Question: Does nonradiative recombination spoil the detailed-balance efficiency of a BiVO₄-on-silicon water splitter?

I am working out the efficiency limit of a photoelectrolysis tandem, with BiVO₄ (absorber 1) on top of silicon (absorber 2), connected in series. The operating current density j solves

Σᵢ (kT/e) ln[(Jᵢ − j)/j₀ᵢ + 1] = U(j), with U(j) = U₀ + ηₐ(j) + η_c(j) + jR,

and the efficiency is ε = U₀ j/P. Here Jᵢ is the photocurrent density of absorber i, U₀ = 1.23 V is the reversible cell voltage, ηₐ and η_c are the overpotentials, R is the area resistance and P is the incident power density. The limit takes j₀ᵢ from radiative recombination alone. Suppose that the fractions of recombination that emerge as light are 10⁻⁸ in the top absorber and 10⁻⁴ in the silicon. How much of the efficiency is lost?

Answer:

About 2.5 × 10⁻⁸ percent of the current, and the same share of the efficiency, in the model below. The photovoltage drops by 0.714 V, but this tandem has that voltage to spare.

1. Where the assumption enters

Write vᵢ = eVᵢ/kT for the scaled voltage of absorber i. Detailed balance gives a net radiative recombination current j₀ᵢ(exp vᵢ − 1). The limit lets nothing else be subtracted from the photocurrent:

j = Jᵢ − j₀ᵢ(exp vᵢ − 1).

Solving for Vᵢ and adding the two voltages gives the left side of your equation.

Now add a nonradiative current jₙᵢ(exp vᵢ − 1). I assume that it has this same voltage dependence and that the photocurrents stay as they were. The fraction of recombination that leaves as light is then the constant Yᵢ = j₀ᵢ/(j₀ᵢ + jₙᵢ), so

j = Jᵢ − (j₀ᵢ/Yᵢ)(exp vᵢ − 1).

The assumption is therefore Yᵢ = 1, and dropping it replaces j₀ᵢ by j₀ᵢ/Yᵢ. At fixed j, as long as Yᵢ(Jᵢ − j) ≫ j₀ᵢ, the summed photovoltage falls by

(kT/e) ln[1/(Y₁Y₂)].

That is the voltage loss quoted at the top. The efficiency, however, contains j, so the next step is to find how j responds.

2. The first correction to the current

Let the top absorber have the smaller photocurrent, and define D = J₂ − J₁ > 0 and δ = J₁ − j. Exponentiating the voltage equation gives

[1 + Y₁δ/j₀₁] [1 + Y₂(D + δ)/j₀₂] = exp[eU(j)/kT].

If both absorbers are forward biased by many kT/e, the ones can be dropped:

δ(D + δ) = p, with p = [j₀₁j₀₂/(Y₁Y₂)] exp[eU(j)/kT].

For a fixed U the positive root is δ = [√(D² + 4p) − D]/2, which tends to p/D for small p. The dependence of U on j changes p by a relative amount proportional to δ, so it enters δ at second order. To first order U can be taken at j = J₁:

δ = j₀₁j₀₂ exp[eU(J₁)/kT] / (Y₁Y₂D).

Call its value for Y₁ = Y₂ = 1 δ_rad. The correction from dropping the radiative assumption is

Δj = −[1/(Y₁Y₂) − 1] δ_rad, Δε = U₀Δj/P.

Both yields enter, although the top absorber limits the current. A lower Y₂ reduces V₂ at the given current. The top absorber must then supply V₁ = U − V₂ at a higher voltage, where it recombines faster by the factor 1/Y₂. Its own yield contributes the other factor, 1/Y₁.

3. Numbers for the tandem

The silicon gap is E₂ = 1.12 eV at 300 K (listed by Wing, 2021), and the cell is at that temperature. For the BiVO₄ layer I use an assumed gap E₁ = 2.4 eV. The two yields in your question are assumed parameters too, so the results belong to this model.

Light: P = 1000 W/m², with the spectral shape of a black body at an assumed Tₛ = 5800 K. Each absorber takes every photon above its gap that reaches it, and each absorbed photon gives one electron. Since ∫₀^∞ x³/(eˣ − 1) dx = π⁴/15, the photocurrent available above a gap E is

F(E) = [15eP/(π⁴kTₛ)] ∫ x²/(eˣ − 1) dx, from x = E/kTₛ to ∞.

Then J₁ = F(E₁) = 8.80 mA/cm² and J₂ = F(E₂) − F(E₁) = 30.3 mA/cm². The top absorber does have the smaller photocurrent.

Emission: a lossless filter between the absorbers reflects photons above E₁ and passes those below, and a perfect mirror lies behind the silicon. Light escapes through the front into a hemisphere of vacuum. For E − eV ≫ kT, the emission above a gap E has the prefactor

G(E) = (2πe kT/h³c²) [E² + 2E kT + 2(kT)²] exp(−E/kT).

So j₀₁ = G(E₁) = 1.16 × 10⁻³⁴ mA/cm² and j₀₂ = G(E₂) − G(E₁) = 8.23 × 10⁻¹⁴ mA/cm². At j = J₁ with Y₂ = 1, the silicon voltage is 0.858 V, which leaves E₂ − eV₂ = 10.1 kT.

Load: I assume ηₐ = bₐ log₁₀(j/jₐ) and η_c = b_c log₁₀(j/j_c), with assumed slopes bₐ = 60 mV and b_c = 40 mV per decade, assumed exchange current densities jₐ = 10⁻⁴ mA/cm² and j_c = 0.1 mA/cm², and an assumed R = 5 Ω cm². These give U(J₁) = 1.65 V.

The results are:

• Radiative limit: δ_rad/J₁ = 2.5 × 10⁻²² and ε = 10.8 percent, with all the current counted as water splitting.
• With the two yields: δ/J₁ = 2.5 × 10⁻¹⁰.
• Correction to the efficiency: Δε = −2.7 × 10⁻⁹ percentage points.

The top absorber's voltage rises from 0.790 V to 1.03 V as the silicon's falls.

With the two yields, the summed photovoltage lies 0.714 V below that of the radiative limit, yet both curves meet the load voltage U(j) at a negligible loss of current. They are plotted against the shortfall δ/J₁, with the gaps, light and load held at the values above. The crossing moves from δ/J₁ = 2.5 × 10⁻²² to 2.5 × 10⁻¹⁰, still far to the left of a one-percent loss.

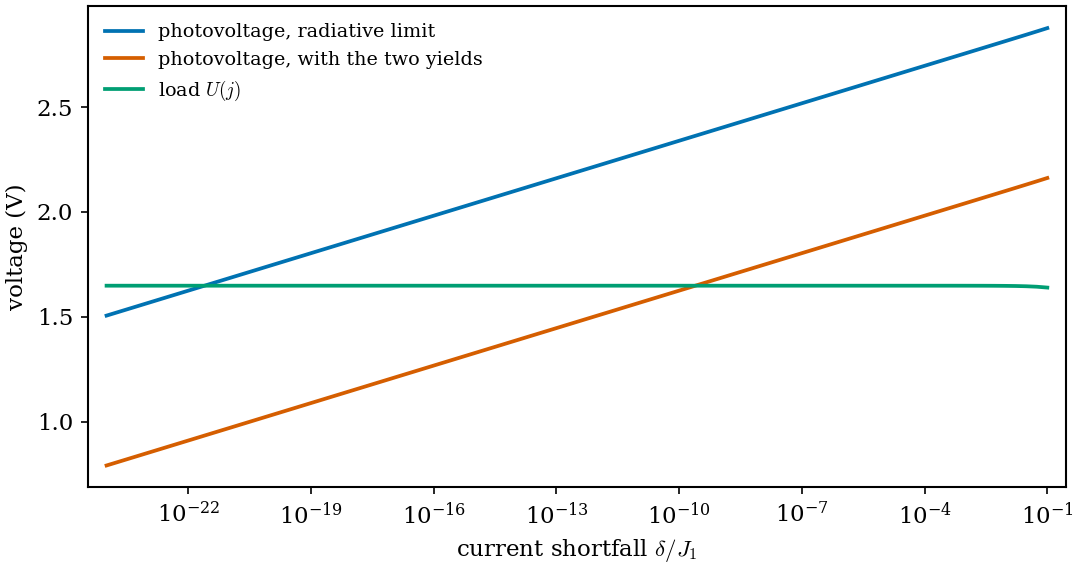

4. How poor may the absorbers be?

Ask when one hundredth of J₁ is lost. Put δ = J₁/100 into δ(D + δ) = p, keeping U at the reduced current:

Y₁Y₂ = j₀₁j₀₂ exp[eU(J₁ − δ)/kT] / [δ(D + δ)] = 2.4 × 10⁻²⁰.

The yields in your question have the product 1.00 × 10⁻¹², which is far above this threshold.

5. The same assumption with one absorber

The small correction comes from the spare voltage of this tandem. For comparison, take one absorber with an assumed gap of 1.6 eV, the same light, and no overpotential or resistance. Its voltage is fixed at U₀, so

j = J − (j₀/Y)[exp(eU₀/kT) − 1],

with J = F(E) and j₀ = G(E). Lowering Y from 1 to an assumed 0.1 removes 24.9 percent of the photocurrent J. The current reaches zero at

Y = (j₀/J)[exp(eU₀/kT) − 1] = 0.028.

So the radiative assumption matters greatly for this single absorber, while in your tandem the efficiency stays pinned to U₀J₁/P. This holds for the yields and load used here, with unchanged photocurrents, constant yields, and a top absorber that limits the current.